# Compression of the initial data pattern during block erase

A block of floating-gate cells is erased with all word lines at 0 V and the common well at a positive voltage $V_E$. The threshold voltage $V_T$ is the word-line voltage at which a cell begins to conduct, with the channel at 0 V. Programmed cells hold extra electrons and have a high $V_T$; erased cells have a low one. Erase removes electrons from every cell at once, so every threshold falls. The six problems below find what becomes of the difference between the two kinds of cell.

The premises are these:

- All cells are identical apart from their stored charge, and neighbouring cells do not couple.
- The dielectric between control gate and floating gate carries no current.
- The electron current leaving a floating gate has magnitude $I=I_0\exp(V_{ox}/V_0)$ over the whole range of voltages traversed. Here $V_{ox}$ is the well potential minus the floating-gate potential, and $I_0$ and $V_0$ are constants.

At each **Predict** prompt, cover what follows and commit to an answer first.

## Problem 1: Which cell erases faster?

Let $C_c$ be the capacitance from floating gate to control gate, $C_t$ that from floating gate to well, and $Q$ the floating-gate charge, negative for stored electrons. The threshold is $V_T=V_n-Q/C_c$, where $V_n$ belongs to a neutral floating gate. Find the differential equation for $V_T$ during erase.

**Predict.** Two cells see the same $V_E$, but one stores more electrons. Which has the larger voltage across its tunnel oxide?

### Solution

With the control gate at 0 V and the floating gate at potential $\varphi$, the charge is

$$Q=C_c\varphi+C_t(\varphi-V_E),\qquad \varphi=\frac{Q+C_tV_E}{C_c+C_t}.$$

Define the coupling ratio $\kappa=C_c/(C_c+C_t)$. The oxide voltage is then

$$V_{ox}=V_E-\varphi=\kappa\left(V_E-\frac{Q}{C_c}\right)=\kappa\,(V_E+V_T-V_n).$$

More stored electrons mean a higher $V_T$ and a larger $V_{ox}$. The programmed cell therefore loses charge faster.

Electrons leaving the gate make $Q$ less negative, so $dQ/dt=+I$ and $dV_T/dt=-I/C_c$. Inserting the current law gives

$$\frac{dV_T}{dt}=-\frac{I_0}{C_c}\exp\!\left[\frac{\kappa(V_E+V_T-V_n)}{V_0}\right].$$

Collect the constants into a voltage $S$ and a time $\tau$:

$$S=\frac{V_0}{\kappa},\qquad \tau=\frac{S\,C_c}{I_0}\exp\!\left(-\frac{V_E-V_n}{S}\right).$$

The erase law becomes

$$\boxed{\frac{dV_T}{dt}=-\frac{S}{\tau}\,e^{V_T/S}}$$

The erase voltage enters $\tau$ but not $S$. Raising $V_E$ by $\delta$ multiplies $\tau$ by $e^{-\delta/S}$.

## Problem 2: The path of one cell

A cell starts at $V_T(0)$. Find $V_T(t)$ for constant $V_E$.

**Predict.** The right-hand side is exponential in $V_T$. Which function of $V_T$ would change at a constant rate?

### Solution

Try $u=e^{-V_T/S}$. The chain rule gives

$$\frac{du}{dt}=-\frac{u}{S}\frac{dV_T}{dt}=\frac{u}{\tau}\,e^{V_T/S}=\frac1\tau .$$

The two exponentials cancel, and $u$ grows linearly:

$$\boxed{e^{-V_T(t)/S}=e^{-V_T(0)/S}+\frac t\tau}$$

Solving for the threshold,

$$V_T(t)=-S\ln\!\left(e^{-V_T(0)/S}+\frac t\tau\right).$$

A cell that starts at $V_T=0$ has $u=1$, so after a time $\tau$ it has fallen by $S\ln2$. This gives $\tau$ a direct meaning.

The starting value enters as a fixed addition to $t/\tau$. While $t/\tau$ is much smaller than $e^{-V_T(0)/S}$, the cell stays near its starting threshold. Once $t/\tau$ is much larger, the threshold approaches $-S\ln(t/\tau)$, which contains no trace of the start.

## Problem 3: Two cells, one curve

A higher cell H and a lower cell L start at $V_H(0)>V_L(0)$. Write $u_H=e^{-V_H(0)/S}$ and $u_L=e^{-V_L(0)/S}$, so that $u_H<u_L$. Find the gap $D(t)=V_H(t)-V_L(t)$.

**Predict.** Cell H will at some moment pass through the threshold at which L started. What will its path look like from then on?

### Solution

Cell H reaches $V_L(0)$ when $u_H+t/\tau=u_L$, that is, after the delay

$$t_s=\tau\,(u_L-u_H).$$

The rate depends on the present threshold and on nothing else that differs between cells. From that moment H repeats the path of L:

$$V_H(t+t_s)=V_L(t).$$

The two cells follow one curve, separated by a fixed time. The curve flattens as it descends, so a fixed separation in time becomes a shrinking separation in voltage.

Subtracting the two solutions of Problem 2 gives the gap at equal times:

$$D(t)=S\ln\frac{u_L+t/\tau}{u_H+t/\tau}.$$

Since $u_L+t/\tau=(u_H+t/\tau)+t_s/\tau$, this is also

$$\boxed{D(t)=S\ln\!\left(1+\frac{t_s}{t+\tau u_H}\right)}$$

At $t=0$ the first form returns $S\ln(u_L/u_H)=V_H(0)-V_L(0)$, as it must. The argument of the logarithm stays above 1 at every finite time, so the gap shrinks without changing sign.

## Problem 4: How does the gap close?

Find the long-time form of $D(t)$, and decide which of the two cells determines when that form sets in.

**Predict.** Each threshold falls logarithmically at long time. Does their difference also fall logarithmically, or does it follow a different law?

### Solution

For $x>0$,

$$\ln(1+x)=\int_0^x\frac{ds}{1+s}.$$

The integrand lies between $1/(1+x)$ and 1, hence

$$\frac{x}{1+x}<\ln(1+x)<x .$$

Set $x=t_s/(t+\tau u_H)$. Because $\tau u_H+t_s=\tau u_L$, the bounds become

$$\frac{S\,t_s}{t+\tau u_L}<D(t)<\frac{S\,t_s}{t+\tau u_H}.$$

Multiply by $t$ and let $t\to\infty$. Both bounds tend to $S\,t_s$, so

$$\boxed{D(t)\simeq\frac{S\,t_s}{t}=\frac{S\tau}{t}\left(e^{-V_L(0)/S}-e^{-V_H(0)/S}\right)}$$

The common logarithm has cancelled, and the gap falls as $1/t$.

The lower bound also tells how long to wait. The ratio of $D$ to $S\,t_s/t$ exceeds $t/(t+\tau u_L)$, which is at least $9/10$ once $t\ge9\,\tau u_L$. The waiting time is set by $u_L$, hence by the lower cell: the $1/t$ law needs the initially erased cell to have moved well away from its start.

**Predict.** What happens earlier, when H is already falling but L has hardly moved?

This is the interval $\tau u_H\ll t\ll\tau u_L$. It requires $u_L/u_H=e^{D(0)/S}\gg1$, which holds if the initial gap is many times $S$. Rewrite the gap without approximation as

$$D=S\ln\frac{\tau u_L}{t}+S\ln\!\left(1+\frac{t}{\tau u_L}\right)-S\ln\!\left(1+\frac{\tau u_H}{t}\right).$$

The last two terms are small in this interval, leaving $D\approx S\ln(\tau u_L/t)$. Here the gap loses $S\ln10$ for each tenfold increase in time. If the initial gap is many times $S$, the compression therefore has a logarithmic stage, in which H catches up, followed by a $1/t$ stage, in which both descend together.

## Problem 5: Can a stronger pulse compress the pattern better?

Erase is now applied as several pulses. Pulse $k$ lasts $t_k$ and has its own erase voltage, hence its own $\tau_k$. No charge moves between pulses. Express the gap through the threshold that cell H has reached.

**Predict.** Two pulse trains bring H to the same final threshold, one with a high voltage and one with a low voltage. Which leaves the smaller gap?

### Solution

By Problem 1, $S$ is the same in every pulse. By Problem 2, pulse $k$ adds $t_k/\tau_k$ to $e^{-V_T/S}$ in every cell. After the train,

$$e^{-V_H/S}=u_H+\theta,\qquad e^{-V_L/S}=u_L+\theta,\qquad \theta=\sum_k\frac{t_k}{\tau_k}.$$

The dose $\theta$ drops out of the difference:

$$e^{-V_L/S}-e^{-V_H/S}=u_L-u_H .$$

The left side is thus conserved throughout erase. Multiplying by $e^{V_H/S}$ and taking the logarithm gives

$$\boxed{D=S\ln\!\left[1+(u_L-u_H)\,e^{V_H/S}\right]}$$

Neither the pulse voltages nor the durations appear. Both trains in the prediction leave the same gap. A stronger pulse reaches a given state sooner, but the state is the same.

Compression is therefore paid for in depth. To reach a chosen gap $D$, the higher cell must be brought to

$$V_H=S\ln\frac{e^{D/S}-1}{u_L-u_H}.$$

## Problem 6: A single-level block with mixed data

A model single-level block contains erased cells with thresholds from −2.5 V to −1.5 V and programmed cells from 1.5 V to 2.5 V. The assumed cell parameters are $\kappa=$ 0.6, $V_0=$ 0.3 V and, at the chosen erase voltage, $\tau=$ 0.01 ms.

1. Follow the width of each group and of the whole block.
2. Find the state of the block if erase stops when the highest cell reaches a verify level of −1 V.
3. Find the time and depth needed for a total width of 0.1 V.
4. Repeat part 3 with $V_E$ raised by 1 V.

**Predict.** The block holds many cells. How many of them must be followed to know its total width?

### Solution

**Reduction to two cells.** Differentiate the solution of Problem 2 with respect to the starting threshold:

$$\frac{\partial V_T(t)}{\partial V_T(0)}=\frac{e^{-V_T(0)/S}}{e^{-V_T(0)/S}+t/\tau}.$$

For $t>0$ this lies between 0 and 1. Being positive, it preserves the order of the cells, so the highest cell stays highest and the lowest stays lowest. Being below 1, it compresses every interval. Two cells suffice for the total width: H is the top of the programmed group and L the bottom of the erased group. The same argument gives the width of each group from its own two edges.

**Part 1.** The parameters give $S=V_0/\kappa=$ 0.500 V. The gap formula of Problem 3, applied to each pair of edges, yields the following widths.

| Erase time (ms) | Programmed group (mV) | Erased group (mV) | Whole block (mV) | $S\,t_s/t$ for whole block (mV) |
|---|---|---|---|---|
| 0.01 | 20.9 | 979 | 2500 | 7.42 × 10⁴ |
| 0.1 | 2.15 | 831 | 1380 | 7420 |
| 1 | 0.215 | 363 | 455 | 742 |
| 10 | 0.0215 | 59.2 | 69.2 | 74.2 |
| 100 | 0.00215 | 6.36 | 7.37 | 7.42 |

At each listed time the programmed group is narrower than the erased group, although both began equally wide. Its cells started higher and have travelled further along the common curve.

The criterion $t\ge9\,\tau u_L$ of Problem 4 gives 13.4 ms. The last row lies beyond this time, and there the ratio of the block width to $S\,t_s/t$ is 0.993.

**Predict.** For part 2, will the erased cells have moved much by the time the highest programmed cell passes verify?

**Part 2.** Solving Problem 2 for the time at which H reaches the verify level $V_v$,

$$t_v=\tau\left(e^{-V_v/S}-u_H\right),$$

gives 0.0738 ms. The lowest cell then stands at -2.524 V, having moved by 24.3 mV from its start. The block is 1.52 V wide. Every cell has passed verify, yet the initial data pattern is still written in the thresholds.

When do the programmed and erased cells come together? The thresholds at the edges of both groups are plotted against erase time, with $S=$ 0.500 V and $\tau=$ 0.01 ms held fixed. The two programmed edges merge and cross the verify level while the block is still wide; all four curves close up only further down, where the erased cells descend too.

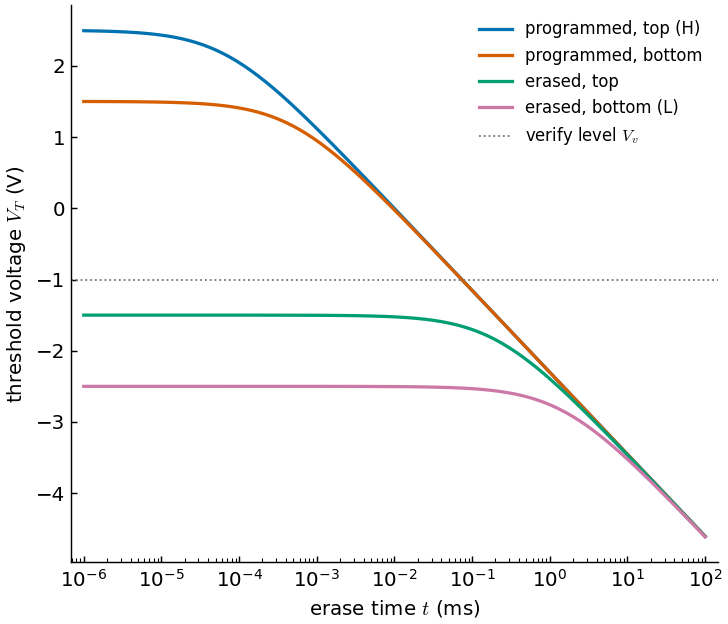

**Part 3.** Setting $D$ to the required width in Problem 3 and solving for time,

$$t_D=\frac{t_s}{e^{D/S}-1}-\tau u_H,$$

gives 6.70 ms. By Problem 5 the highest cell is then at -3.254 V, and the lowest is lower by the chosen width, at -3.354 V. The narrow distribution requires a deeper erase than verify alone demands.

**Part 4.** The higher erase voltage multiplies $\tau$, and with it $t_D$, by $e^{-\delta/S}$ with $\delta=$ 1 V. The time becomes 0.907 ms. The final thresholds are those of part 3, because the depth formula contains no $\tau$.

In this model block, erase thus removes the old data by bringing all cells onto the same slow descent: the remaining pattern fades as $1/t$, and its size at any moment is fixed by the initial thresholds, $S$ and the depth reached.